## Thin boron deposit on coarse-grained silicon–germanium

### Problem

A uniform boron deposit of zero thickness, $M$ = 10¹³ cm$^{-2}$, is placed at $t=0$ on the reflecting surface $y=0$ of boron-free silicon–germanium and annealed isothermally for 3600 s. The solid contains $N_D$ = 10¹⁶ cm$^{-3}$ uniformly distributed, immobile donors.

Model it as a half-space $y>0$ with one isolated grain boundary normal to the surface. There is no segregation, and the concentration $c$ is uniform across the boundary. The assumed, constant model parameters are the lattice diffusivity $D$ = 10⁻¹⁴ cm²/s, the boundary diffusivity $D_b$ = 10⁻¹⁰ cm²/s and the boundary width $\delta$ = 0.5 nm. With $x$ the distance from either boundary face,

$$\partial_t c=D(\partial_x^2c+\partial_y^2c)\quad(x>0),\tag{1}$$

$$\delta\,\partial_t c=\delta D_b\,\partial_y^2c+2D\,\partial_xc\quad(x=0).\tag{2}$$

For an initially boron-free solid whose surface is held at $c_0$, Whipple's solution is

$$\frac{c_{\rm const}}{c_0}=\operatorname{erfc}\frac{\eta}{2}+\frac{\eta}{2\sqrt\pi}\int_1^\Delta\sigma^{-3/2}e^{-\eta^2/4\sigma}\operatorname{erfc}Z\,d\sigma,\tag{3}$$

$$Z=\frac12\sqrt{\frac{\Delta-1}{\Delta-\sigma}}\left(\xi+\frac{\sigma-1}{\beta}\right),$$

where $L=\sqrt{Dt}$, $\eta=y/L$, $\xi=x/L$, $\Delta=D_b/D$ and $\beta=(\Delta-1)\delta/2L$.

(a) Derive the solution $c_{\rm inst}$ for the deposit from (3).

(b) Find the surface concentration far from the boundary and in it.

(c) Find the junction depth, where $c_{\rm inst}=N_D$, at both places.

### Solution

**(a)** Consider

$$u=-\frac{M}{c_0}\,\partial_yc_{\rm const}.$$

*Equations.* The coefficients of the linear equations (1) and (2) do not depend on $y$, so $u$ satisfies both.

*Surface.* At $y=0$ and $t>0$, $c_{\rm const}=c_0$, so its $x$ and $t$ derivatives vanish. Equations (1) and (2) then give $\partial_y^2c_{\rm const}=0$ there. Hence $\partial_yu=0$: the surface reflects.

*Dose.* For every $x$,

$$\int_0^\infty u\,dy=\frac{M}{c_0}\left[c_{\rm const}(x,0,t)-c_{\rm const}(x,\infty,t)\right]=M.\tag{4}$$

*Explicit form.* Differentiating (3) with $\partial_y=L^{-1}\partial_\eta$ and writing $c_s=M/(\sqrt\pi L)$,

$$\frac{u}{c_s}=e^{-\eta^2/4}+\int_1^\Delta\left(\frac{\eta^2}{4\sigma}-\frac12\right)\sigma^{-3/2}e^{-\eta^2/4\sigma}\operatorname{erfc}Z\,d\sigma.\tag{5}$$

The factor multiplying $\operatorname{erfc}Z$ is $\partial_\sigma g$, with $g=\sigma^{-1/2}e^{-\eta^2/4\sigma}$. Since $Z=\xi/2$ at $\sigma=1$ and $Z\to\infty$ as $\sigma\to\Delta$, integration by parts gives

$$\frac{u}{c_s}=e^{-\eta^2/4}\operatorname{erf}\frac{\xi}{2}+\frac{2}{\sqrt\pi}\int_1^\Delta g\,e^{-Z^2}\,\partial_\sigma Z\,d\sigma.$$

Because $\partial_\sigma Z>0$, $u$ is positive and decreases monotonically with depth.

*Initial state.* The dose deeper than any $y_1>0$ is $Mc_{\rm const}(x,y_1,t)/c_0$, which tends to zero as $t\to0$. The whole dose therefore starts at the surface.

Thus $u$ meets all the conditions, and

$$\boxed{c_{\rm inst}=-\frac{M}{c_0}\,\frac{\partial c_{\rm const}}{\partial y}}$$

Its explicit form (5) is Suzuoka's solution.

**(b)** The data give $L$ = 60 nm, $\Delta$ = 10000 and $\beta$ = 41.7.

Far from the boundary, $\xi\to\infty$ and $\operatorname{erfc}Z\to0$, leaving $c_{\rm inst}=c_se^{-\eta^2/4}$. The surface concentration there is

$c_s=M/(\sqrt\pi L)$ = **9.40 × 10¹⁷ cm$^{-3}$**.

In the boundary, (5) with $\xi=\eta=0$ gives

$$c_{\rm inst}=c_s(1-S),\qquad S=\frac12\int_1^\Delta\sigma^{-3/2}\operatorname{erfc}Z\,d\sigma.$$

Numerical integration yields $S$ = 0.801, so $c_{\rm inst}$ = **1.87 × 10¹⁷ cm$^{-3}$**. By (4), this deficit relative to the grain interior is balanced by an excess at greater depth.

**(c)** The junction lies where $c_{\rm inst}/c_s=N_D/c_s$ = 0.0106. Both surface concentrations exceed $N_D$, so each monotonic profile crosses this level once.

Far from the boundary,

$y_j=2L\sqrt{\ln(c_s/N_D)}$ = **256 nm**.

In the boundary, solving (5) numerically at $\xi=0$ gives $\eta_j$ = 22.5, so

$y_j=\eta_jL$ = **1350 nm**.

In this model the junction lies 5.27 times as deep along the boundary as in the grain interior.

The concentration $c_{\rm inst}$ from (5) is plotted against depth in the boundary and far from it, for $L$ = 60 nm and $\beta$ = 41.7, with values below $N_D/10$ drawn at that level. The boundary profile starts lower, at 1.87 × 10¹⁷ cm$^{-3}$ against 9.40 × 10¹⁷ cm$^{-3}$, but falls much more slowly than the Gaussian of the grain interior. It therefore reaches $N_D$ only at 1350 nm, whereas the Gaussian does so at 256 nm.

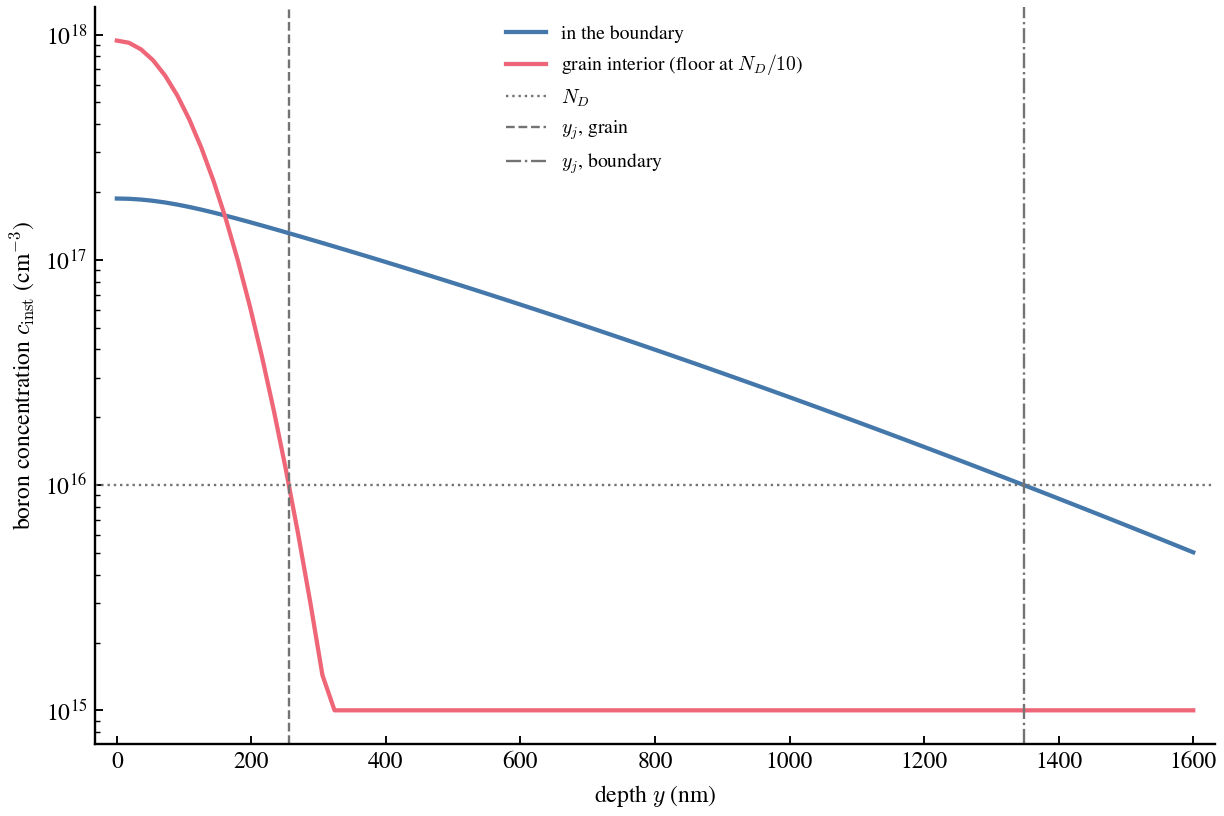

